# Travelling-field force that cancels radial buoyancy

## Statement

A vertical cylinder of melt, radius $R$, conductivity $\sigma$, density $\rho$ and thermal expansion coefficient $\beta$, lies in an axisymmetric magnetic field that travels downward with angular frequency $\omega$ and wavenumber $k>0$. The axial field on the axis has peak amplitude $B$. For $kR\ll1$ and $\mu_0\sigma\omega R^2\ll1$, the axial Lorentz force per volume, averaged over one period, is to leading order

$$
\langle f_z\rangle=-\frac{\sigma\omega kB^2r^2}{8},
$$

with $z$ pointing upward. Let the temperature be $T=T_0+\Delta T\,r^2/R^2$ with $\Delta T>0$, so that the rim is hotter than the axis. The leading-order magnetic force then cancels the radially varying buoyancy at every radius if and only if

$$
B^2=\frac{8\rho g\beta\,\Delta T}{\sigma\omega kR^2}.
$$

The reference temperature $T_0$ may be a constant or a function of $z$.

## Premises and conventions

1. Cylindrical coordinates $(r,\varphi,z)$ are used, and gravity is $-g\hat{\mathbf z}$. The melt fills a closed, electrically insulating ampoule with fixed walls.
2. The melt has permeability $\mu_0$ and uniform $\sigma$. Displacement current is omitted.
3. Throughout the melt, the field depends on $z$ and $t$ through the phase $\theta=\omega t+kz$. A point of constant phase moves with velocity $-\omega/k$, hence downward.
4. The state examined is a melt at rest, so Ohm's law reads $\mathbf j=\sigma\mathbf E$.
5. The momentum balance contains the Lorentz force averaged over one period.
6. Density varies with temperature in the weight term alone, as $\rho[1-\beta(T-T_{\rm ref})]$, where $\rho$ is the density at the constant temperature $T_{\rm ref}$ (Boussinesq approximation).

## Proof

### Step 1: the field in the melt

An axisymmetric field with radial and axial components follows from an azimuthal vector potential

$$
A_\varphi=\operatorname{Re}\left[a(r)e^{i\theta}\right].
$$

Its components are

$$
B_r=-\frac{\partial A_\varphi}{\partial z},\qquad
B_z=\frac1r\frac{\partial(rA_\varphi)}{\partial r}.
$$

By axial symmetry, no electric potential difference acts along $\varphi$. Faraday's law therefore gives $E_\varphi=-\partial A_\varphi/\partial t$, and the current density is

$$
j_\varphi=-\sigma\frac{\partial A_\varphi}{\partial t}.
$$

This current closes on circles and does not cross the insulating wall. Inserting it into Ampère's law $\nabla\times\mathbf B=\mu_0\mathbf j$ gives

$$
a''+\frac{a'}r-\frac a{r^2}=q^2a,\qquad
q^2=k^2+i\mu_0\sigma\omega.
$$

This is the modified Bessel equation of order one in the variable $qr$. The solution that is finite on the axis is $a=C\,I_1(qr)$. From the identity $\frac{1}{x}\frac{d}{dx}[xI_1(x)]=I_0(x)$, the complex amplitude of $B_z$ is $CqI_0(qr)$. On the axis $I_0(0)=1$, so a suitable origin of time gives $Cq=B$ and

$$
a(r)=\frac Bq I_1(qr).
$$

### Step 2: the mean force

The cross product $j_\varphi\hat{\boldsymbol\varphi}\times\mathbf B$ has the components

$$
f_r=j_\varphi B_z,\qquad f_z=-j_\varphi B_r.
$$

The complex amplitudes of $j_\varphi$ and $B_r$ are $-i\sigma\omega a$ and $-ika$. The mean of a product of two harmonic quantities is half the real part of one amplitude times the conjugate of the other. Hence

$$
\langle f_z\rangle
=-\frac12\operatorname{Re}\left[(-i\sigma\omega a)(-ika)^*\right]
=-\frac12\sigma\omega k|a|^2 .
$$

The minus sign shows that the force points along the travel of the field. Replacing $k$ by $-k$ in the phase reverses both.

The mean radial force needs no separate evaluation. All fields depend on $z$ through $\theta$, and averaging over a period removes $\theta$. Thus $\langle f_r\rangle=F(r)$ depends on $r$ alone and equals the gradient of $\int_0^rF(r')\,dr'$. A pressure can balance it.

### Step 3: the limit of small $kR$ and weak skin effect

The series of the Bessel function is

$$
I_1(x)=\frac x2\left(1+\frac{x^2}{8}+\frac{x^4}{192}+\cdots\right).
$$

With $x=qr$, the squared magnitude of the vector potential becomes

$$
|a|^2=\frac{B^2r^2}{4}\,H(r),\qquad
H(r)=\left|\frac{2I_1(qr)}{qr}\right|^2 .
$$

Write $\kappa=kr$ and $S=\mu_0\sigma\omega r^2$, so that $(qr)^2=\kappa^2+iS$. Multiplying the series by its conjugate gives

$$
H=1+\frac{\operatorname{Re}(x^2)}4+\frac{|x|^4}{64}+\frac{\operatorname{Re}(x^4)}{96}+\cdots .
$$

Here $\operatorname{Re}(x^2)=\kappa^2$, $|x|^4=\kappa^4+S^2$ and $\operatorname{Re}(x^4)=\kappa^4-S^2$. Therefore

$$
H=1+\frac{\kappa^2}{4}+\frac{5\kappa^4+S^2}{192}+\cdots,
$$

where the omitted terms are of sixth and higher order in $r$. For $kR\ll1$ and $\mu_0\sigma\omega R^2\ll1$, the leading value is $H=1$ throughout the melt. Then

$$
\langle f_z\rangle=-\frac12\sigma\omega k\,\frac{B^2r^2}{4}
=-\frac{\sigma\omega kB^2r^2}{8},
$$

which proves the first claim. 

### Step 4: the buoyancy

Relative to the uniform weight $-\rho g\hat{\mathbf z}$, the thermal part of the weight is an upward force per volume

$$
\rho g\beta(T-T_{\rm ref})
=\rho g\beta\,[T_0(z)-T_{\rm ref}]
+\rho g\beta\,\Delta T\frac{r^2}{R^2}.
$$

The first term depends on $z$ alone and points along $z$. It is a gradient and can be balanced by pressure. The second term varies across the radius.

### Step 5: the balance

At rest, the pressure gradient must balance the total force, so the total force must have zero curl. The uniform weight, $F(r)\hat{\mathbf r}$ and the $T_0(z)$ term have none. The remaining axial force is

$$
G(r)=\left(\frac{\rho g\beta\,\Delta T}{R^2}
-\frac{\sigma\omega kB^2}{8}\right)r^2 ,
$$

and its curl has the azimuthal component

$$
-\frac{dG}{dr}=-2r\left(\frac{\rho g\beta\,\Delta T}{R^2}
-\frac{\sigma\omega kB^2}{8}\right).
$$

This vanishes for all $r$ if and only if the bracket is zero. Solving for $B^2$ gives

$$
B^2=\frac{8\rho g\beta\,\Delta T}{\sigma\omega kR^2}.
$$

With this value $G(r)=0$ at every radius, which proves the second claim. An upward-travelling field of the same amplitude reverses the magnetic term, and the two forces then add to $2\rho g\beta\,\Delta T\,r^2/R^2$. $\square$

### Step 6: a steady temperature field that fits

For constant thermal conductivity and no heat sources, Joule heating being left out, steady conduction at rest requires $\nabla^2T=0$. The radial term contributes $4\Delta T/R^2$, so $T_0''=-4\Delta T/R^2$. Integrating twice gives

$$
T_0(z)=T_c+\Gamma z-\frac{2\Delta T}{R^2}z^2,
$$

with constants $T_c$ and $\Gamma$. If the walls impose this field, the melt at rest satisfies the leading-order mean momentum balance and the heat balance together.

## Numerical illustration

Consider a model semiconductor melt with a rim-to-axis difference of 1 K in a downward field of frequency 50 Hz. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Density $\rho$ | 6000 kg/m³ |
| Expansion coefficient $\beta$ | 10⁻⁴ K⁻¹ |
| Conductivity $\sigma$ | 10⁶ S/m |
| Melt radius $R$ | 10 mm |
| Field wavelength $2\pi/k$ | 300 mm |
| Gravitational acceleration $g$ | 9.81 m/s² |

The angular frequency is $\omega=2\pi f$ = 314 s⁻¹, and the wavenumber is $k$ = 20.9 m⁻¹. The two parameters of the expansion are $(kR)^2$ = 0.0439 and $\mu_0\sigma\omega R^2$ = 0.0395, both below 1/20.

The buoyancy to be cancelled at the rim is $\rho g\beta\,\Delta T$ = 5.89 N/m³. The required peak amplitude is

$$
B=\sqrt{\frac{8\rho g\beta\,\Delta T}{\sigma\omega kR^2}},
$$

which gives $B$ = 8.46 mT, or an rms value $B/\sqrt2$ = 5.98 mT.

The full Bessel expression measures the error of the leading-order force. At the rim, the downward force exceeds the buoyancy by the fraction $H(R)-1$, here 1.10 percent. The uncancelled force there is 0.0649 N/m³, directed downward.

The error of the leading-order force is nearly constant at low frequency, where a shorter wavelength makes it larger, and it grows at high frequency as the skin effect sets in. The curves give the excess $H(R)-1$ from the full Bessel expression against frequency for three field wavelengths, with $R$ = 10 mm and $\sigma$ = 10⁶ S/m held fixed and $B$ set by the balance formula at each point.

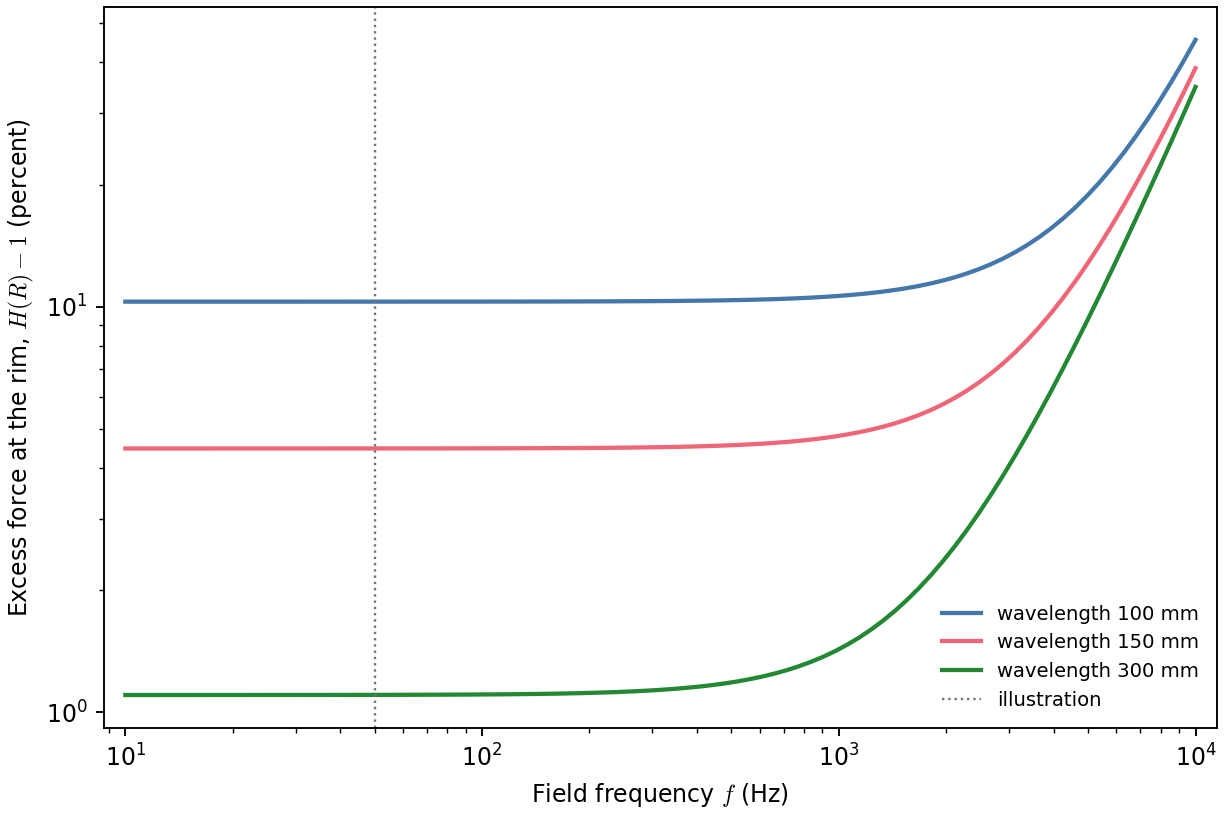

